# Spin relaxation: $T_2=2T_1$ for first-order spin-orbit noise

An electron in a quantum dot has a position that fluctuates when phonons shake its confinement. Spin-orbit coupling turns this motion into a magnetic noise field. To first order in the coupling, that field is normal to the applied field $\mathbf B$. It can flip the spin, but it does not modulate the Zeeman splitting at this order, and the coherence time is twice the relaxation time.

## 1. Premises and conventions

The electron moves in an ideal plane, $\mathbf r=(x,y)$ at $z=0$, in one valley state. The field $\mathbf B=B\mathbf n$ is static and lies in that plane. With the vector potential $\mathbf A=(B_yz,-B_xz,0)$, which vanishes at $z=0$, the field enters through the Zeeman term alone. The Hamiltonian is

$$H=H_d+H_Z+H_{SO}+V(\mathbf r)+H_{ph},$$

$$H_d=\frac{p^2}{2m}+U(\mathbf r),\qquad H_Z=\tfrac12 g\mu_B\,\mathbf B\cdot\boldsymbol\sigma,\qquad H_{SO}=\frac{\hbar}{m}\sum_{j=x,y}p_j\,\boldsymbol\kappa_j\cdot\boldsymbol\sigma .$$

Here $U$ is the confinement, $V$ is the electron-phonon potential and $H_{ph}$ is the free phonon Hamiltonian. The real constant vectors $\boldsymbol\kappa_j$ have the dimension of inverse length and describe any spin-orbit coupling linear in momentum. We take $g>0$ and define $\omega_Z=g\mu_BB/\hbar$, so the upper spin state $|u\rangle$ has $\boldsymbol\sigma\cdot\mathbf n=+1$ and the lower state $|d\rangle$ has $-1$.

The derivation uses these further premises:

- Terms of second order in $\boldsymbol\kappa_j$ are dropped from the Hamiltonian.
- The orbital ground state $|0\rangle$ is nondegenerate, and its excitation energies are large compared with $\hbar\omega_Z$ and with the energies of the phonons that take part.
- The potential $V$ depends on position and phonon operators, not on spin or momentum. It is kept to first order in the spin's noise field.
- The phonons are in thermal equilibrium. Their correlations decay quickly compared with $T_1$ and $T_2$, and their coupling to the spin is weak. These are the conditions of Bloch-Redfield theory.
- No other noise acts on the spin.

## 2. Removing the spin-orbit term

The position and the kinetic energy obey

$$\left[r_j,\frac{p^2}{2m}\right]=\frac{i\hbar}{m}p_j .$$

This suggests the anti-Hermitian generator

$$S=i\,\boldsymbol\xi(\mathbf r)\cdot\boldsymbol\sigma,\qquad \boldsymbol\xi(\mathbf r)=\sum_j r_j\boldsymbol\kappa_j .$$

Since $U(\mathbf r)$ commutes with $r_j$,

$$[S,H_d]=i\sum_j\frac{i\hbar}{m}p_j\,\boldsymbol\kappa_j\cdot\boldsymbol\sigma=-H_{SO}.$$

The transformed Hamiltonian is $\tilde H=e^{S}He^{-S}=H+[S,H]+\dots$. Both $S$ and $H_{SO}$ are of first order in $\boldsymbol\kappa_j$, so $[S,H_{SO}]$ and all nested commutators are of second order or higher. The phonon potential also satisfies $[S,V(\mathbf r)]=0$, because $V$ contains position but neither spin nor momentum. Likewise $[S,H_{ph}]=0$. To first order,

$$\tilde H=H_d+V(\mathbf r)+H_{ph}+H_Z+[S,H_Z].$$

The last commutator follows from $[\mathbf a\cdot\boldsymbol\sigma,\mathbf b\cdot\boldsymbol\sigma]=2i(\mathbf a\times\mathbf b)\cdot\boldsymbol\sigma$ for vectors $\mathbf a$, $\mathbf b$ whose components commute:

$$[S,H_Z]=\frac{i}{2}g\mu_B\,2i\,(\boldsymbol\xi\times\mathbf B)\cdot\boldsymbol\sigma
=\tfrac12g\mu_B\,[\,2\mathbf B\times\boldsymbol\xi(\mathbf r)\,]\cdot\boldsymbol\sigma .$$

So, in the transformed frame, the spin sees a position-dependent field $\mathbf B+2\mathbf B\times\boldsymbol\xi(\mathbf r)$. At $B=0$ the spin decouples from the orbit at this order.

The transformation is fixed in time. It changes the operators that represent a given preparation or measurement, but leaves the decay exponents of the evolution unchanged. The spin states below are those of the transformed frame.

## 3. From orbital motion to a noise field

Write the position-dependent part of the Zeeman coupling as

$$W=g\mu_B\sum_j r_j\,(\mathbf B\times\boldsymbol\kappa_j)\cdot\boldsymbol\sigma .$$

We now project onto the orbital ground state. Let $|n\rangle$ be the excited states of $H_d$ with energies $E_n$ above the ground state. Second-order perturbation theory in $V+W$ gives three kinds of term:

1. The terms with two factors $V$ contain no spin operator.
2. The terms with two factors $W$ are of second order in $\boldsymbol\kappa_j$ and are dropped.
3. The cross terms contain one factor of each and couple the phonons to the spin.

The denominators of the cross terms contain $E_n$ shifted by phonon and Zeeman energies. At leading order these shifts are dropped, which keeps the result at first order in $B$. The cross terms then become

$$-\sum_{n\ne0}\frac{V_{0n}W_{n0}+W_{0n}V_{n0}}{E_n}
=g\mu_B\sum_j\delta r_j\,(\mathbf B\times\boldsymbol\kappa_j)\cdot\boldsymbol\sigma,$$

$$\delta r_j=-\sum_{n\ne0}\frac{V_{0n}(r_j)_{n0}+(r_j)_{0n}V_{n0}}{E_n}.$$

The matrix elements $V_{0n}$ are still phonon operators. The operator $\delta r_j$ is the displacement of the electron in response to the phonon potential.

The first-order term $\langle0|V|0\rangle$ is independent of spin and can shift the phonon equilibrium. We choose the origin at the mean electron position, with this shift included, and let $\delta r_j$ denote the deviation from the mean. The spin Hamiltonian is then

$$H_s=\tfrac12g\mu_B\,[\mathbf B+\delta\mathbf B(t)]\cdot\boldsymbol\sigma,$$

$$\boxed{\;\delta\mathbf B(t)=2\mathbf B\times\boldsymbol\Omega(t),\qquad \boldsymbol\Omega(t)=\sum_j\boldsymbol\kappa_j\,\delta r_j(t)\;}$$

where the time dependence is that of the free phonons. A cross product is normal to each of its factors, so

$$\mathbf B\cdot\delta\mathbf B(t)=0$$

for every phonon state and every direction of motion.

Restoring the Zeeman energies in the denominators does not create a component along $\mathbf B$. Each cross term contains one factor $W$, which flips the spin along $\mathbf n$, while $V$ and the denominators conserve it. A product with one flip has no diagonal element between $|u\rangle$ and $|u\rangle$ or between $|d\rangle$ and $|d\rangle$.

## 4. Bloch-Redfield equation

Choose unit vectors $\mathbf e_1,\mathbf e_2$ such that $(\mathbf e_1,\mathbf e_2,\mathbf n)$ is right-handed. Define the noise frequencies and spin operators

$$h_i=\frac{g\mu_B}{\hbar}\,\delta\mathbf B\cdot\mathbf e_i,\qquad h_\pm=h_1\pm ih_2,\qquad \sigma_\pm=\tfrac12(\sigma_1\pm i\sigma_2),$$

where $\sigma_i=\boldsymbol\sigma\cdot\mathbf e_i$. In the interaction picture the coupling is

$$H_I(t)=\frac{\hbar}{2}\left[h_-(t)\sigma_+e^{i\omega_Zt}+h_+(t)\sigma_-e^{-i\omega_Zt}\right].$$

The means $\langle h_\pm\rangle$ vanish by the choice of origin. To second order in the coupling, Bloch-Redfield theory gives for the spin density matrix $\rho$

$$\dot\rho(t)=-\frac1{\hbar^2}\int_0^\infty d\tau\,\mathrm{Tr}_{ph}\left[H_I(t),\left[H_I(t-\tau),\rho(t)\otimes\rho_{ph}\right]\right].$$

First collect the terms in which one factor $\sigma_+$ meets one factor $\sigma_-$. Their explicit dependence on $t$ cancels. With

$$A=\frac14\int_0^\infty d\tau\,e^{i\omega_Z\tau}\langle h_-(\tau)h_+(0)\rangle,\qquad
C=\frac14\int_0^\infty d\tau\,e^{-i\omega_Z\tau}\langle h_+(\tau)h_-(0)\rangle,$$

they add up to

$$\dot\rho=A(\sigma_-\rho\sigma_+-\sigma_+\sigma_-\rho)+C(\sigma_+\rho\sigma_--\sigma_-\sigma_+\rho)+\text{h.c.}$$

Stationarity gives $\langle h_-(\tau)h_+(0)\rangle^*=\langle h_-(-\tau)h_+(0)\rangle$. Adding the complex conjugate therefore extends each integral to the whole time axis:

$$\Gamma_\downarrow=A+A^*=\frac14\int_{-\infty}^{\infty}dt\,e^{i\omega_Zt}\langle h_-(t)h_+(0)\rangle,$$

$$\Gamma_\uparrow=C+C^*=\frac14\int_{-\infty}^{\infty}dt\,e^{-i\omega_Zt}\langle h_+(t)h_-(0)\rangle .$$

These are the rates of downward and upward spin flips.

## 5. Two decay times from the same two rates

**Populations.** The diagonal element of the equation is

$$\dot\rho_{uu}=-\Gamma_\downarrow\rho_{uu}+\Gamma_\uparrow\rho_{dd}.$$

With $\rho_{uu}+\rho_{dd}=1$, the deviation from equilibrium decays at the rate

$$\frac1{T_1}=\Gamma_\downarrow+\Gamma_\uparrow .$$

**Coherence.** In the element $\rho_{ud}$, the terms $\sigma_-\rho\sigma_+$ and $\sigma_+\rho\sigma_-$ vanish, because they produce diagonal matrices. The term $-A\sigma_+\sigma_-\rho$ contributes $-A\rho_{ud}$, and the Hermitian conjugate of $-C\sigma_-\sigma_+\rho$ contributes $-C^*\rho_{ud}$. The other loss terms have no $ud$ element. Hence

$$\dot\rho_{ud}=-(A+C^*)\rho_{ud},\qquad \mathrm{Re}(A+C^*)=\tfrac12(\Gamma_\downarrow+\Gamma_\uparrow).$$

The imaginary part of $A+C^*$ shifts the precession frequency.

**The remaining terms.** Terms with two factors $\sigma_+$ or two factors $\sigma_-$ have not yet been counted. Since $\sigma_+^2=\sigma_-^2=0$, they survive in the forms $\sigma_+\rho\sigma_+$ and $\sigma_-\rho\sigma_-$. These connect $\rho_{ud}$ with $\rho_{du}$ and leave the populations untouched. Back in the Schrödinger picture, with $\tilde\omega$ the shifted precession frequency and $\gamma=\frac12(\Gamma_\downarrow+\Gamma_\uparrow)$,

$$\frac{d}{dt}\begin{pmatrix}\rho_{ud}\\ \rho_{du}\end{pmatrix}
=\begin{pmatrix}-i\tilde\omega-\gamma&D\\ D^*&i\tilde\omega-\gamma\end{pmatrix}
\begin{pmatrix}\rho_{ud}\\ \rho_{du}\end{pmatrix},$$

$$D=\frac14\int_0^\infty d\tau\,e^{-i\omega_Z\tau}\langle h_-(\tau)h_-(0)+h_-(0)h_-(\tau)\rangle .$$

The eigenvalues of the matrix are

$$\lambda_\pm=-\gamma\pm i\sqrt{\tilde\omega^2-|D|^2}.$$

Since $D$ is of second order in the noise, weak coupling means $|D|<|\tilde\omega|$. The square root is then real, and both eigenvalues have the real part $-\gamma$. The extra terms change the precession, not the decay rate. Therefore

$$\boxed{\;\frac1{T_2}=\frac12(\Gamma_\downarrow+\Gamma_\uparrow)=\frac1{2T_1},\qquad T_2=2T_1\;}$$

Both flip directions contribute, so the result holds at any phonon temperature for which the premises hold.

## 6. What a parallel field would add

To identify the missing contribution, consider a separate noise term $\frac{\hbar}{2}h_n\sigma_n$ along $\mathbf B$, with $\sigma_n=\boldsymbol\sigma\cdot\mathbf n$. It commutes with $H_Z$, so its interaction-picture spin operator has no oscillating factor. With $K=\frac14\int_0^\infty d\tau\langle h_n(\tau)h_n(0)\rangle$, the same equation gives

$$\dot\rho_{ud}=-2(K+K^*)\rho_{ud}=-\frac12\left[\int_{-\infty}^{\infty}dt\,\langle h_n(t)h_n(0)\rangle\right]\rho_{ud},$$

while the populations do not change. This is pure dephasing, and it is set by noise at zero frequency. For the field $2\mathbf B\times\boldsymbol\Omega$ we have $h_n=0$, so this contribution vanishes whatever the spectrum of the orbital motion.

## 7. Phonon noise in a harmonic dot

The ratio $T_2/T_1$ is now fixed. The times themselves need a model of the dot and its phonons.

**Displacement.** Take $U=\frac12m\omega_0^2r^2$ and $\ell=\sqrt{\hbar/(m\omega_0)}$. The position operator connects the ground state with the first excited state along each axis, with matrix element $\ell/\sqrt2$ and energy $\hbar\omega_0$. For the lowering operator $a_j$ of axis $j$,

$$[a_j,V]=\frac{\ell}{\sqrt2}\,\partial_jV .$$

Because $a_j|0\rangle=0$, both matrix elements of $V$ between these states equal $(\ell/\sqrt2)\langle\partial_jV\rangle_0$, where $\langle\dots\rangle_0$ is the average in the orbital ground state. The displacement formula of section 3 becomes

$$\delta r_j=-\frac{\ell^2}{\hbar\omega_0}\langle\partial_jV\rangle_0=-\frac{\langle\partial_jV\rangle_0}{m\omega_0^2},$$

which is the mean force divided by the spring constant.

**Phonons.** Let the phonons be longitudinal waves of an infinite isotropic solid with density $\varrho$, sound velocity $v$ and volume $\mathcal V$. They act through a deformation potential $V=\Xi\,\nabla\cdot\mathbf u$. With phonon operators $b_{\mathbf q}$ and $\omega_q=vq$,

$$V=\Xi\sum_{\mathbf q}\sqrt{\frac{\hbar}{2\varrho\mathcal V\omega_q}}\;iq\left(b_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}-b_{\mathbf q}^\dagger e^{-i\mathbf q\cdot\mathbf r}\right).$$

The ground-state density is proportional to $e^{-r^2/\ell^2}$, so $\langle e^{i\mathbf q\cdot\mathbf r}\rangle_0=e^{-q_\parallel^2\ell^2/4}$, where $q_\parallel$ is the in-plane part of $q$. Differentiation and averaging give

$$\delta r_j=\frac{\Xi}{m\omega_0^2}\sum_{\mathbf q}\sqrt{\frac{\hbar}{2\varrho\mathcal V\omega_q}}\;q\,q_j\,e^{-q_\parallel^2\ell^2/4}\,(b_{\mathbf q}+b_{\mathbf q}^\dagger).$$

**Spectrum.** Define $S_{jk}(\omega)=\int dt\,e^{i\omega t}\langle\delta r_j(t)\delta r_k(0)\rangle$. For $\omega>0$ the term $\langle b_{\mathbf q}b_{\mathbf q}^\dagger\rangle=N+1$ contributes $2\pi\delta(\omega-\omega_q)$, where $N(\omega)=1/(e^{\hbar\omega/k_BT}-1)$. Replace the sum by $\mathcal V\int d^3q/(2\pi)^3$. The integral over the azimuth makes the spectrum diagonal, $S_{jk}=\delta_{jk}S$, with

$$S(\omega)=\frac{\hbar\,\Xi^2\omega^5}{6\pi\varrho v^7m^2\omega_0^4}\,G\!\left(\frac{\omega\ell}{v}\right)[N(\omega)+1],$$

$$G(y)=\frac34\int_0^\pi d\theta\,\sin^3\theta\,e^{-y^2\sin^2\theta/2}.$$

The factor $G$ equals 1 for a point-like dot. For $S(-\omega)$, the bracket $N+1$ is replaced by $N$.

As $\omega\to0$, $S(\omega)$ vanishes. Phonon displacement noise of this kind would thus cause no pure dephasing at this order even through a parallel coupling. The transverse geometry extends the conclusion to orbital noise whose spectrum is finite at zero frequency.

**Relaxation rate.** The noise field gives

$$h_\pm=2\omega_Z\sum_j(\mathbf n\times\boldsymbol\kappa_j)\cdot(\mathbf e_1\pm i\mathbf e_2)\,\delta r_j .$$

Insert this in the flip rates. As $\mathbf n\times\boldsymbol\kappa_j$ is normal to $\mathbf n$, the product of its two complex projections is its squared length, and

$$\frac1{T_1}=\omega_Z^2\sum_j|\mathbf n\times\boldsymbol\kappa_j|^2\,[S(\omega_Z)+S(-\omega_Z)].$$

For a Rashba coefficient $\alpha$ and a Dresselhaus coefficient $\beta$, we use the convention

$$H_{SO}=\frac{\alpha}{\hbar}(p_x\sigma_y-p_y\sigma_x)+\frac{\beta}{\hbar}(p_x\sigma_x-p_y\sigma_y).$$

Comparison with section 1 yields $\boldsymbol\kappa_x=(m/\hbar^2)(\beta,\alpha,0)$ and $\boldsymbol\kappa_y=-(m/\hbar^2)(\alpha,\beta,0)$. If $\mathbf B$ makes an angle $\varphi$ with the $x$ axis,

$$\sum_j|\mathbf n\times\boldsymbol\kappa_j|^2=\frac{m^2}{\hbar^4}\left(\alpha^2+\beta^2-2\alpha\beta\sin2\varphi\right).$$

With $2N+1=\coth(\hbar\omega_Z/2k_BT)$, the mass prefactors cancel:

$$\frac1{T_1}=\frac{\Xi^2\omega_Z^7\left(\alpha^2+\beta^2-2\alpha\beta\sin2\varphi\right)}{6\pi\hbar^3\varrho v^7\omega_0^4}\;
G\!\left(\frac{\omega_Z\ell}{v}\right)\coth\frac{\hbar\omega_Z}{2k_BT}.$$

## 8. Numerical illustration: a model SiMOS dot

Take a model SiMOS electron dot at 1 T and 0.1 K, with the field along $x$, so that $\sin2\varphi=0$. The parameters of the dot and its phonons are assumed:

| Assumed parameter | Value |
|---|---|
| $g$ | 2 |
| $m/m_e$ | 0.2 |
| $\hbar\omega_0$ | 3 meV |
| $\alpha$ | 0.02 meV nm |
| $\beta$ | 0.1 meV nm |
| $\Xi$ | 8 eV |
| $\varrho$ | 2300 kg/m³ |
| $v$ | 9000 m/s |

The Zeeman energy is $\hbar\omega_Z=$ 0.116 meV, and the dot length is $\ell=$ 11.3 nm. The two expansion parameters are $\omega_Z/\omega_0=$ 0.0386 and $m\beta\ell/\hbar^2=$ 0.00296. The finite dot size gives $G=$ 0.981, and the thermal factor is $\coth(\hbar\omega_Z/2k_BT)=$ 1.00.

The relaxation rate is $1/T_1=$ 0.0213 s⁻¹. For this model channel,

$$T_1=1/(\Gamma_\downarrow+\Gamma_\uparrow),\qquad T_2=2T_1,$$

which gives **$T_1=$ 46.9 s** and **$T_2=$ 93.7 s**.

Decay times $T_1$ and $T_2$ are plotted against the phonon temperature, with the field held at 1 T along $x$ and the dot and phonon parameters of the table. Both times shorten as the phonons warm up, but $T_2$ remains twice $T_1$ at every temperature shown.

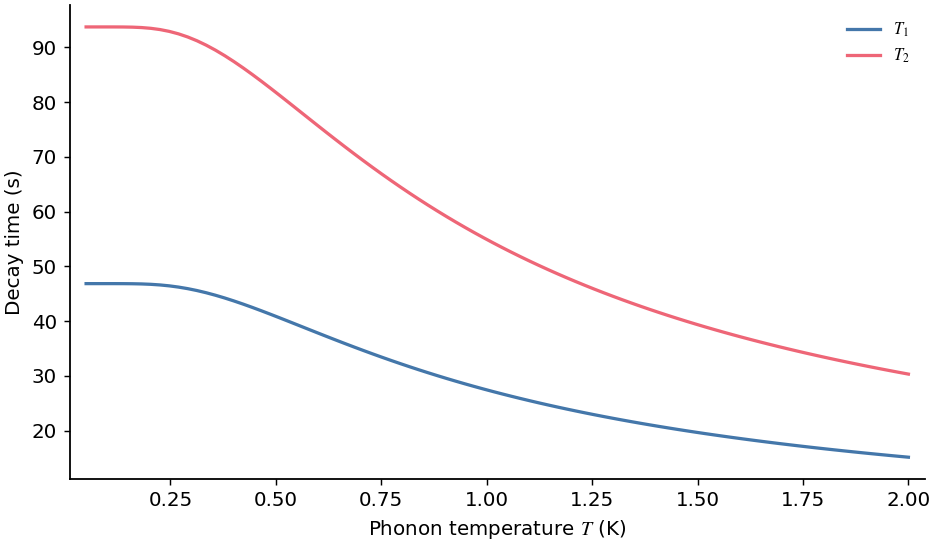

